\section*{Area theorem for the peak reflectivity of apodised gratings}

I consider one guided mode of a lossless waveguide, with time dependence $e^{-i\omega t}$ and vacuum wavenumber $k=\omega/c=2\pi/\lambda$. A prime denotes $d/dz$. My model for the mode amplitude $E(z)$ is the scalar wave equation
\begin{equation}\label{eq:wave}
E''+k^2n(z)^2E=0,\qquad n(z)=n_0+\Delta n(z)\cos(2\beta_0z),\qquad \beta_0=\frac{\pi}{\Lambda}.
\end{equation}
Here $n(z)$ is the local effective index and $\Lambda$ is the period. The grating occupies $0\le z\le L$, and $\Delta n$ vanishes outside. The amplitude $\Delta n(z)$ is real and piecewise continuous and may have either sign; its variation with $z$ is the apodisation. By unchirped I mean that the period, the phase of the cosine and the mean index $n_0$ are all independent of $z$. Light enters from $z<0$, and nothing returns from $z>L$.

\subsection*{Problem 1. Envelope equations}

Reduce Eq.~\eqref{eq:wave} to two first-order equations for the forward and backward envelopes. Identify the Bragg wavelength and the coupling coefficient.

\paragraph{Solution.} I put $\beta=kn_0$ and write
\begin{equation}
E=A(z)e^{i\beta_0z}+B(z)e^{-i\beta_0z}.
\end{equation}
I take the modulation to be weak, $|\Delta n|\ll n_0$, and the frequency to be near resonance, $|\beta-\beta_0|\ll\beta_0$. I also take $\Delta n$ to change little over one period, apart from isolated jumps across which $A$ and $B$ are continuous. On these premises I make three omissions. First, I drop the term in $\Delta n^2$, which leaves
\begin{equation}
n^2=n_0^2+n_0\Delta n\left(e^{2i\beta_0z}+e^{-2i\beta_0z}\right).
\end{equation}
Second, I drop $A''$ and $B''$ beside $\beta_0A'$ and $\beta_0B'$. Third, I drop the products that oscillate as $e^{\pm3i\beta_0z}$. These omissions define the coupled-mode model, and all results below are statements about that model.

The factor $e^{2i\beta_0z}$ turns the backward wave into a forward one, and its conjugate does the reverse. Collecting the coefficients of $e^{\pm i\beta_0z}$, I get
\begin{equation}
\begin{aligned}
2i\beta_0A'+(\beta^2-\beta_0^2)A+k^2n_0\Delta n\,B&=0,\\
-2i\beta_0B'+(\beta^2-\beta_0^2)B+k^2n_0\Delta n\,A&=0.
\end{aligned}
\end{equation}
With the detuning $\delta=(\beta^2-\beta_0^2)/(2\beta_0)$ and the coupling $\kappa=k^2n_0\Delta n/(2\beta_0)$ these become
\begin{equation}\label{eq:cme}
A'=i\delta A+i\kappa B,\qquad B'=-i\delta B-i\kappa A.
\end{equation}
To first order the detuning equals $\beta-\beta_0$. It vanishes at the Bragg wavelength $\lambda_B$, where $kn_0=\beta_0$ and therefore
\begin{equation}\label{eq:bragg}
\lambda_B=2n_0\Lambda,\qquad \kappa(z)=\frac{\pi\,\Delta n(z)}{\lambda_B}.
\end{equation}
As a further premise I work in a narrow band, in which I hold $\kappa(z)$ at this value and let the frequency enter through $\delta$.

For the column $u=(A,B)^T$, Eq.~\eqref{eq:cme} reads
\begin{equation}\label{eq:gen}
u'=Gu,\qquad G=i\delta Z+\kappa K,\qquad
Z=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\quad
K=\begin{pmatrix}0&i\\-i&0\end{pmatrix}.
\end{equation}
Multiplying out gives $Z^2=K^2=\mathbf{1}$ and $ZK=-KZ$, where $\mathbf{1}$ is the unit matrix.

\subsection*{Problem 2. Power balance and the transfer matrix}

Show that the net power is the same at every $z$. Express the reflection and transmission through the matrix $M$ defined by $u(L)=Mu(0)$.

\paragraph{Solution.} I measure the forward and backward powers by $|A|^2$ and $|B|^2$. For real $\delta$ and $\kappa$ the detuning terms drop out of the derivative of each, and
\begin{equation}\label{eq:power}
\left(|A|^2-|B|^2\right)'=2\kappa\,\mathrm{Re}\left[i\left(A^*B+AB^*\right)\right]=0,
\end{equation}
because the sum in round brackets is real. The boundary condition is $B(L)=0$, so $|A(z)|^2=|B(z)|^2+|A(L)|^2$. A nonzero solution has $A(L)\ne0$. Hence $A$ has no zero, and $|B/A|<1$ throughout the grating.

I define $r=B(0)/A(0)$ and $t=A(L)/A(0)$, with reflectivity $R=|r|^2$ and transmissivity $T=|t|^2$. The power balance says that $R+T=1$. The second row of $u(L)=Mu(0)$ gives $M_{21}+M_{22}r=0$, and the first row gives $t=M_{11}+M_{12}r=\det M/M_{22}$. Since $G$ is traceless, Liouville's formula gives $\det M=1$. Thus
\begin{equation}\label{eq:rt}
r=-\frac{M_{21}}{M_{22}},\qquad t=\frac{1}{M_{22}},\qquad R=\frac{|M_{21}|^2}{1+|M_{21}|^2},
\end{equation}
where the last form follows from $R/T=|M_{21}|^2$ and $R+T=1$.

\subsection*{Problem 3. A staircase of uniform sections}

At the Bragg wavelength, find the transfer matrix of a section with constant coupling. Then find the reflection from $N$ adjoining sections with couplings $\kappa_j$ and lengths $\ell_j$.

\paragraph{Solution.} At $\delta=0$ the generator is $G=\kappa K$, so a uniform section of length $\ell$ has the matrix $\exp(\kappa\ell K)$. Because $K^2=\mathbf{1}$, the even terms of the exponential series sum to a hyperbolic cosine and the odd terms to a hyperbolic sine:
\begin{equation}\label{eq:U}
U(x)\equiv e^{xK}=\mathbf{1}\cosh x+K\sinh x=
\begin{pmatrix}\cosh x&i\sinh x\\-i\sinh x&\cosh x\end{pmatrix}.
\end{equation}
The coupling and the length enter through their product $x=\kappa\ell$, which I call the area of the section. Equation~\eqref{eq:rt} gives $r=i\tanh x$ for a single section.

For two sections I multiply the matrices and use the addition formulas of the hyperbolic functions:
\begin{equation}
U(x_2)U(x_1)=\mathbf{1}\cosh(x_1+x_2)+K\sinh(x_1+x_2)=U(x_1+x_2).
\end{equation}
By induction the whole staircase has
\begin{equation}
M=U\Big(\sum_{j=1}^N\kappa_j\ell_j\Big),\qquad r=i\tanh\Big(\sum_{j=1}^N\kappa_j\ell_j\Big).
\end{equation}
The areas add, and the order of the sections has no effect on $r$.

\subsection*{Problem 4. The area theorem}

Solve Eq.~\eqref{eq:cme} at the Bragg wavelength for an arbitrary real, piecewise continuous $\kappa(z)$. Find the envelopes inside the grating and the reflectivity.

\paragraph{Solution.} I define the area that lies beyond the point $z$, and the total area, by
\begin{equation}\label{eq:area}
s(z)=\int_z^L\kappa(\zeta)\,d\zeta,\qquad S=s(0).
\end{equation}
Then $s'=-\kappa$ and $s(L)=0$. Following the staircase, I try $u(z)=U(-s(z))\,u(L)$. Since $dU/dx=KU$, the chain rule gives $u'=\kappa Ku$, which is Eq.~\eqref{eq:gen} at $\delta=0$. The trial function is continuous and takes the right value at $z=L$. By uniqueness for linear differential equations it is the solution, and $M=U(S)$.

For unit incident amplitude I have $u(L)=(t,0)^T$, so that $A=t\cosh s$ and $B=it\sinh s$. The condition $A(0)=1$ fixes $t=1/\cosh S$, and
\begin{equation}\label{eq:fields}
A(z)=\frac{\cosh s(z)}{\cosh S},\qquad B(z)=\frac{i\sinh s(z)}{\cosh S}.
\end{equation}
At $z=0$ this gives $r=i\tanh S$. The reflectivity and transmissivity at the Bragg wavelength are therefore
\begin{equation}\label{eq:theorem}
\boxed{R_B=\tanh^2\left(\int_0^L\kappa(z)\,dz\right)},\qquad T_B=\frac{1}{\cosh^2S}.
\end{equation}
This is the area theorem. Within the coupled-mode model it holds for a lossless, unchirped grating with real coupling of any shape. I made no expansion in $S$, so it covers weak and strong reflectors alike. Reversing the profile, rearranging its pieces, or stretching it while lowering its height in proportion leaves $S$, and hence $R_B$, unchanged.

To see the role of the condition $\delta=0$, I take the generators at two points with couplings $\kappa_1$ and $\kappa_2$. Their commutator is
\begin{equation}
[G_1,G_2]=i\delta(\kappa_2-\kappa_1)[Z,K]=2\delta(\kappa_1-\kappa_2)\begin{pmatrix}0&1\\1&0\end{pmatrix}.
\end{equation}
It vanishes for all pairs of points at the Bragg wavelength, which is why the order of the pieces drops out there. For $\delta\ne0$, pieces with different couplings have generators that do not commute.

\subsection*{Problem 5. When the Bragg value is the peak}

Find an upper bound on $R$ that holds at every detuning. Deduce a condition under which $R_B$ is the maximum of the spectrum.

\paragraph{Solution.} I use the local reflection coefficient $\rho=B/A$, which by Problem 2 is finite and has $|\rho|<1$. The quotient rule and Eq.~\eqref{eq:cme} give the Riccati equation
\begin{equation}\label{eq:riccati}
\rho'=-2i\delta\rho-i\kappa\left(1+\rho^2\right),\qquad \rho(L)=0,\qquad \rho(0)=r.
\end{equation}
In $(|\rho|^2)'=2\,\mathrm{Re}(\rho^*\rho')$ the detuning contributes nothing, and I am left with
\begin{equation}
\left(|\rho|^2\right)'=-2\kappa\left(1-|\rho|^2\right)\mathrm{Im}\,\rho.
\end{equation}
Wherever $\rho\ne0$ I write $\rho=|\rho|e^{i\theta}$ and divide by $2|\rho|(1-|\rho|^2)$, which yields
\begin{equation}
\left(\operatorname{artanh}|\rho|\right)'=-\kappa\sin\theta.
\end{equation}
Suppose that $r\ne0$, and let $z_0$ be the first zero of $\rho$; there is one, since $\rho(L)=0$. Integration from $0$ to $z_0$ gives
\begin{equation}
\operatorname{artanh}|r|=\int_0^{z_0}\kappa\sin\theta\,dz\le\int_0^L|\kappa|\,dz.
\end{equation}
The resulting bound, which the case $r=0$ also satisfies, is
\begin{equation}\label{eq:bound}
R(\delta)\le\tanh^2\left(\int_0^L|\kappa(z)|\,dz\right).
\end{equation}
If $\kappa$ does not change sign, the integral equals $|S|$ and the right side equals $R_B$. For such a profile the area theorem gives the peak reflectivity. For positive coupling, Eq.~\eqref{eq:fields} shows how the bound is reached: $\rho=i\tanh s$ has $\theta=\pi/2$, so every element of the grating contributes with $\sin\theta=1$.

Neither this argument nor Eq.~\eqref{eq:power} needs $\delta$ to be constant. The bound therefore also holds for a real detuning that varies with $z$.

\subsection*{Problem 6. Removing one premise at a time}

(a) Show that $R_B$ need not be the peak if $\kappa$ changes sign. (b) Show that the area does not fix the reflectivity if the mean index or the grating phase varies with $z$.

\paragraph{Solution.} (a) I take two adjoining sections of length $\ell$, the first with coupling $\kappa_1>0$ and the second with $-\kappa_1$. The total area is zero, so Eq.~\eqref{eq:theorem} gives $R_B=0$. Next I detune to $\delta=\kappa_1$. Because $Z$ and $K$ anticommute, $G^2=(\kappa^2-\delta^2)\mathbf{1}$, which now vanishes in both sections. Each exponential series stops after its linear term, and with $x=\kappa_1\ell$,
\begin{equation}
M=\begin{pmatrix}1+ix&-ix\\ix&1-ix\end{pmatrix}
\begin{pmatrix}1+ix&ix\\-ix&1-ix\end{pmatrix},\qquad M_{21}=-2x^2.
\end{equation}
By Eq.~\eqref{eq:rt}, $R=4x^4/(1+4x^4)>0$. The theorem holds for this grating, with the signed area, but the value it gives is a minimum of the spectrum.

(b) A small, slowly varying offset of the mean index makes $\beta$, and with it $\delta$, a function of $z$ in Eq.~\eqref{eq:cme}. A slowly varying phase $\phi(z)$ added to the argument of the cosine replaces $\kappa$ by $\kappa e^{i\phi}$ in the equation for $A$ and by $\kappa e^{-i\phi}$ in that for $B$. The substitution $A=\tilde Ae^{i\phi/2}$, $B=\tilde Be^{-i\phi/2}$ restores the real coupling and changes the detuning to $\delta-\phi'/2$. Both changes thus act as a local detuning.

I confine this detuning to an unmodulated gap between two resonant gratings with positive areas $S_1$ and $S_2$. With $\psi$ the integral of the detuning across the gap,
\begin{equation}
M=U(S_2)\begin{pmatrix}e^{i\psi}&0\\0&e^{-i\psi}\end{pmatrix}U(S_1).
\end{equation}
Its lower left element is $M_{21}=-i(e^{i\psi}\sinh S_2\cosh S_1+e^{-i\psi}\cosh S_2\sinh S_1)$, whence
\begin{equation}
|M_{21}|^2=\sinh^2(S_1+S_2)-\sinh2S_1\,\sinh2S_2\,\sin^2\psi.
\end{equation}
For $\psi=0$ I recover the area theorem. For $S_1=S_2$ and $\psi=\pi/2$ the reflection vanishes, although the total area is unchanged. Constancy of the mean index and of the grating phase therefore cannot be dropped from the premises.

\subsection*{Problem 7. The slope of the reflection phase}

For an unchirped grating with $S\ne0$, find $r$ to first order in $\delta$. Decide whether the area also fixes the slope of the reflection phase.

\paragraph{Solution.} I insert $\rho=i\tanh s+\delta\rho_1+O(\delta^2)$ into Eq.~\eqref{eq:riccati}. The terms of first order give
\begin{equation}
\rho_1'=2(1+\kappa\rho_1)\tanh s,\qquad \rho_1(L)=0.
\end{equation}
Since $s'=-\kappa$, the function $\cosh^2s$ is an integrating factor, and $(\rho_1\cosh^2s)'=\sinh2s$. Integrating over the grating, I find $\rho_1(0)\cosh^2S=-\int_0^L\sinh2s\,dz$, and so
\begin{equation}\label{eq:Lp}
r=i\tanh S\,\left[1+2i\delta L_p+O(\delta^2)\right],\qquad
L_p=\frac{1}{\sinh2S}\int_0^L\sinh2s(z)\,dz.
\end{equation}
The first-order term changes the phase of $r$ and leaves its modulus alone. A point reflector at depth $d$ contributes the round-trip phase $2\beta d$, whose slope with respect to $\beta$ is $2d$. I therefore call $L_p$ the penetration length. For a uniform grating of coupling $\kappa_0$ I have $s=\kappa_0(L-z)$, and
\begin{equation}\label{eq:Lpu}
L_p=\frac{\cosh2S-1}{2\kappa_0\sinh2S}=\frac{\tanh S}{2\kappa_0}.
\end{equation}
Doubling the length and halving the coupling preserves $S$ but doubles $L_p$. The area thus fixes the reflectivity at the Bragg wavelength without fixing the slope of the phase.

\subsection*{Problem 8. A rib-guide mirror with linearly tapered ends}

A mirror for $\lambda_B=1550$~nm is formed by corrugating the sidewalls of a rib guide over a length $L=300\,\mu$m. I represent it by a lossless model guide obeying Eq.~\eqref{eq:wave}, with an assumed mean index $n_0=2.6$ that stays constant through the tapers, and an assumed full modulation amplitude $\Delta n_0=0.005$. The coupling rises linearly from zero over a length $a\le L/2$, stays at its full value $\kappa_0$, and falls linearly to zero over the last length $a$. Find the peak reflectivity for abrupt ends and for $a=50$, $100$ and $150\,\mu$m.

\paragraph{Solution.} All numbers from here on belong to this model guide. Equation~\eqref{eq:bragg} gives the period $\Lambda=298$~nm and the coupling $\kappa_0=\pi\Delta n_0/\lambda_B=101\,\mathrm{cm}^{-1}$. The small parameters of Problem 1 are the relative modulation, $\Delta n_0/n_0=0.00192$, and the fraction of the full amplitude gained per period, which is $\Lambda/a=0.00596$ for the shortest taper.

The profile is the trapezoid
\begin{equation}
\kappa(z)=\kappa_0\begin{cases}z/a,&0\le z\le a,\\1,&a\le z\le L-a,\\(L-z)/a,&L-a\le z\le L.\end{cases}
\end{equation}
Each taper is a triangle of area $\kappa_0a/2$, and the plateau has area $\kappa_0(L-2a)$, so $S=\kappa_0(L-a)$. The coupling is nowhere negative, so by Eq.~\eqref{eq:bound} the Bragg value is the peak:
\begin{equation}\label{eq:rib}
R_{\max}=\tanh^2\left[\kappa_0(L-a)\right].
\end{equation}
The tapered mirror has the same peak as a uniform mirror of coupling $\kappa_0$ that is shorter by one taper length. For the four cases I obtain:

\begin{center}
\begin{tabular}{cccc}
$a$ ($\mu$m) & $S$ & $R_{\max}$ & $T_B$\\ \hline
0 & 3.04 & 0.9909 & 0.0091\\
50 & 2.53 & 0.9751 & 0.0249\\
100 & 2.03 & 0.9329 & 0.0671\\
150 & 1.52 & 0.8258 & 0.1742
\end{tabular}
\end{center}

In the last row the tapers meet, and the triangular profile has half the area of the abrupt one. With $a=100\,\mu$m the mirror transmits 7.37 times as much power at the Bragg wavelength as the abrupt mirror. Replacing the linear ramps by $\kappa_0\sin^2(\pi z/2a)$ and its mirror image changes no entry of the table, because each such ramp also has area $\kappa_0a/2$.

\subsection*{Problem 9. Lengthening the mirror to reach a target}

For the same guide and tapers, find the total length that gives a peak reflectivity $R_*=0.99$. Compare the penetration lengths of the resulting mirrors.

\paragraph{Solution.} Inverting Eq.~\eqref{eq:rib}, I find the required area and length:
\begin{equation}
S_*=\operatorname{artanh}\sqrt{R_*},\qquad L_*=a+\frac{S_*}{\kappa_0}.
\end{equation}
Here $S_*=2.99$ and $S_*/\kappa_0=295\,\mu$m. The tapers do not overlap as long as $a\le S_*/\kappa_0$, and all three satisfy this condition.

For Eq.~\eqref{eq:Lp} I need the remaining area. It is $s=S_*-\kappa_0z^2/(2a)$ in the entrance taper, $s=S_*-\kappa_0(z-a/2)$ on the plateau, and $s=\kappa_0(L_*-z)^2/(2a)$ in the exit taper. I put $p=\kappa_0a$ and use $y=z/a$ in the first taper and $y=(L_*-z)/a$ in the second. The plateau integrates in closed form, and
\begin{equation}
L_p\sinh2S_*=a\int_0^1\left[\sinh(2S_*-py^2)+\sinh(py^2)\right]dy
+\frac{\cosh(2S_*-p)-\cosh p}{2\kappa_0}.
\end{equation}
At $a=0$ this reduces to Eq.~\eqref{eq:Lpu}. Evaluating the remaining integral numerically, I get:

\begin{center}
\begin{tabular}{ccc}
$a$ ($\mu$m) & $L_*$ ($\mu$m) & $L_p$ ($\mu$m)\\ \hline
0 & 295.4 & 49.1\\
50 & 345.4 & 72.2\\
100 & 395.4 & 92.1\\
150 & 445.4 & 109.7
\end{tabular}
\end{center}

All four mirrors have the same area and hence the same peak reflectivity, $0.99$. Tapering both ends over a length $a$ costs one extra length $a$ of grating. For the longest tapers it also moves the effective reflecting plane $60.6\,\mu$m further from the entrance than in the abrupt mirror.

Compared with the abrupt mirror, the tapered mirrors return the same power but collect it from deeper inside the grating. I plot the backward power $|B(z)|^2$ of Eq.~\eqref{eq:fields} at the Bragg wavelength for the four mirrors, with $\kappa_0=101\,\mathrm{cm}^{-1}$ and $S_*=2.99$ held fixed, as far as the depth $S_*/\kappa_0=295\,\mu$m where the exit tapers begin. All curves start from $R_*=0.99$ at $z=0$, as the area theorem requires, and beyond its entrance taper each tapered mirror follows the abrupt curve displaced by $a/2$.

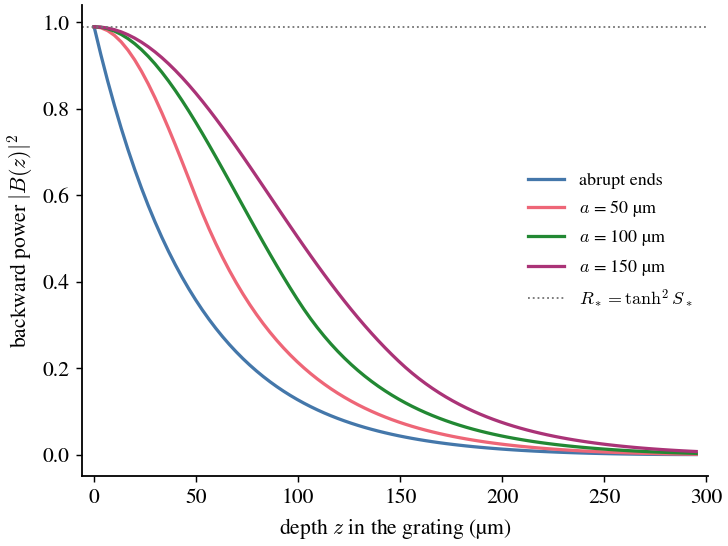

